## Voltage gained by repairing the weakest cells

### Problem

A cache of 16 Mb (1 Mb = $2^{20}$ bits) contains $N=2^{24}$ SRAM cells. Cell $i$ works at supply voltages at or above its own minimum voltage $V_i$. The $V_i$ are independent and normally distributed with common mean $m$ and standard deviation $s$. The model takes an assumed spread $s=$ 40 mV; the value of $m$ cancels from every result below.

The array works when all its cells work, so its minimum voltage is the largest $V_i$. A test identifies the $r=8$ cells with the largest $V_i$, and each is replaced by a spare bit. The spares are assumed to work at every voltage at which all the remaining original cells work.

1. Express the expected reduction $\Delta V_r$ of the array's minimum voltage as an integral for finite $N$.
2. Derive its form in the Gumbel limit, $N\to\infty$ at fixed $r$.
3. Evaluate the limit formula for $r=1,2,4,8$, and compare the result for $r=8$ with the finite-$N$ integral.

### Solution

**Step 1: gaps between ordered cells.** Write $V_i=m+sX_i$, where $X_i$ is a standard normal variable, and order the values as $X_{(1)}\ge X_{(2)}\ge\dots\ge X_{(N)}$. Before repair the array's minimum voltage is $m+sX_{(1)}$. After repair it is $m+sX_{(r+1)}$, because the spares do not limit the array. Hence

$$\Delta V_r=s\,E[X_{(1)}-X_{(r+1)}]=s\sum_{k=1}^{r}E[X_{(k)}-X_{(k+1)}].$$

Let $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$ be the normal density, $\Phi$ its cumulative distribution, and $Q(x)=\Phi(-x)$ the probability that a cell lies above $x$. The gap $X_{(k)}-X_{(k+1)}$ is the length of the interval of $x$ above which exactly $k$ cells lie. Its expectation is therefore the integral of the binomial probability of that event:

$$E[X_{(k)}-X_{(k+1)}]=\int_{-\infty}^{\infty}p_k(x)\,dx,\qquad p_k=\binom{N}{k}Q^k(1-Q)^{N-k}.$$

This gives the finite-$N$ result

$$\Delta V_r=s\sum_{k=1}^{r}\int_{-\infty}^{\infty}p_k(x)\,dx .$$

**Step 2: the tail near the weakest cell.** Define $b$ by $N\,\Phi(-b)=1$, so that the expected number of cells above $b$ is one. For $x>0$, integration by parts gives

$$Q(x)=\frac{\varphi(x)}{x}-\int_x^\infty\frac{\varphi(t)}{t^2}\,dt .$$

The last integral lies between $0$ and $Q(x)/x^2$, so

$$x\le\frac{\varphi(x)}{Q(x)}\le x+\frac1x .$$

Since $\varphi/Q=-d\ln Q/dx$, integrating from $b$ to $x=b+y/b$ at fixed $y$ gives

$$-\ln[NQ(b+y/b)]\to y,\qquad NQ(b+y/b)\to e^{-y}\qquad(b\to\infty).$$

The binomial probability then tends to a Poisson probability with mean $e^{-y}$:

$$p_k(b+y/b)\to\frac{e^{-ky}}{k!}\exp(-e^{-y}).$$

**Step 3: the limit may be taken under the integral.** Put $u=NQ(x)$. From $\binom Nk\le N^k/k!$ and $1-Q\le e^{-Q}$ follows

$$p_k\le\frac{e^k}{k!}\,u^k e^{-u}.$$

The bound $-d\ln Q/dx\ge x$ controls $u$ on both sides of $b$:

- For $y\ge0$, $u\le e^{-y}$, so $u^ke^{-u}\le e^{-ky}$.
- For $-b^2\le y\le0$, $u\ge\exp(|y|-y^2/2b^2)\ge e^{|y|/2}$. With $C_k$ the maximum of $u^ke^{-u/2}$, this gives $u^ke^{-u}\le C_k\exp(-e^{|y|/2}/2)$.

Both bounds are integrable and independent of $N$. The remaining range is $x<0$, where $1-Q=\Phi(x)\le1/2$. For $N>k$ its contribution to $\int p_k\,dx$ is at most

$$N^k2^{-(N-k-1)}\int_{-\infty}^0\Phi(x)\,dx=\frac{N^k2^{-(N-k-1)}}{\sqrt{2\pi}} .$$

The same tail bound, integrated from $0$ to $b$, gives $b^2\le2\ln(N/2)$. The contribution therefore vanishes as $N\to\infty$ even after multiplication by $b$. Dominated convergence applies.

**Step 4: the harmonic sum.** With $dx=dy/b$ and $t=e^{-y}$,

$$b\,E[X_{(k)}-X_{(k+1)}]\to\int_{-\infty}^{\infty}\frac{e^{-ky}}{k!}\exp(-e^{-y})\,dy=\frac1{k!}\int_0^\infty t^{k-1}e^{-t}\,dt=\frac{(k-1)!}{k!}=\frac1k .$$

Summing the gaps gives, to leading order in the Gumbel limit,

$$\boxed{\Delta V_r\simeq\frac sb\left(1+\frac12+\dots+\frac1r\right),\qquad N\,\Phi(-b)=1 .}$$

The precise meaning of $\simeq$ is that $b\,\Delta V_r/s$ tends to the harmonic sum $H_r=\sum_{k=1}^r1/k$ at fixed $r$. Since $b$ is a pure number, $\Delta V_r$ has the unit of $s$.

**Step 5: numbers.** For $N=2^{24}$ the required tail probability is $1/N=$ 5.96 × 10⁻⁸. Solving $\Phi(-b)=1/N$ gives $b=$ 5.295. The voltage scale is

$$\frac sb=\frac{s}{b}\ \text{with the values above:}$$

40 mV / 5.295 = 7.55 mV.

Multiplication by $H_r$ gives the expected reductions:

| Repaired bits $r$ | $H_r$ | $\Delta V_r$ (mV) |
|---:|---:|---:|
| 1 | 1.000 | 7.55 |
| 2 | 1.500 | 11.3 |
| 4 | 2.083 | 15.7 |
| 8 | 2.718 | 20.5 |

The $k$th repair contributes $s/(bk)$. Repairs five to eight together contribute $(s/b)(H_8-H_4)=$ 4.79 mV, which is less than the first repair alone.

The peak becomes lower and moves to smaller voltages as $k$ grows in the plot of $p_k$, the probability that exactly $k$ cells have minimum voltages above $V=m+sx$, for $N=2^{24}$ and $s=$ 40 mV. The area under each curve is the expected voltage gained by the $k$th repair, which the limit formula puts at 7.55 mV for $k=1$ and 0.944 mV for $k=8$.

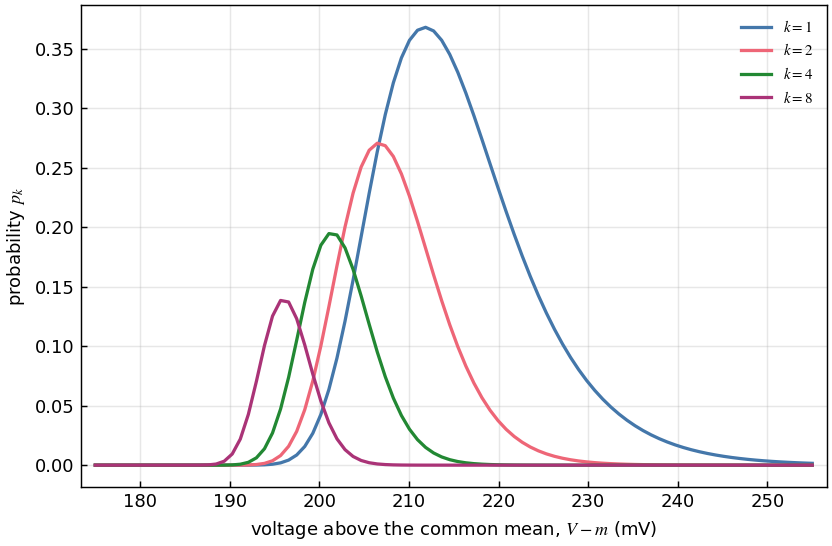

**Step 6: comparison at finite $N$.** Numerical integration of the result of Step 1, with $N=2^{24}$ and $r=8$, gives

$$\sum_{k=1}^{8}\int_{-\infty}^{\infty}p_k(x)\,dx=$$

0.5063, and hence $\Delta V_8=$ 20.3 mV. The limit formula gives 20.5 mV, which is larger by 1.4 percent.

**Answer.** Within the model, repairing the eight weakest bits lowers the expected minimum voltage of the cache by 20.5 mV according to the Gumbel-limit formula, and by 20.3 mV according to the finite-$N$ integral.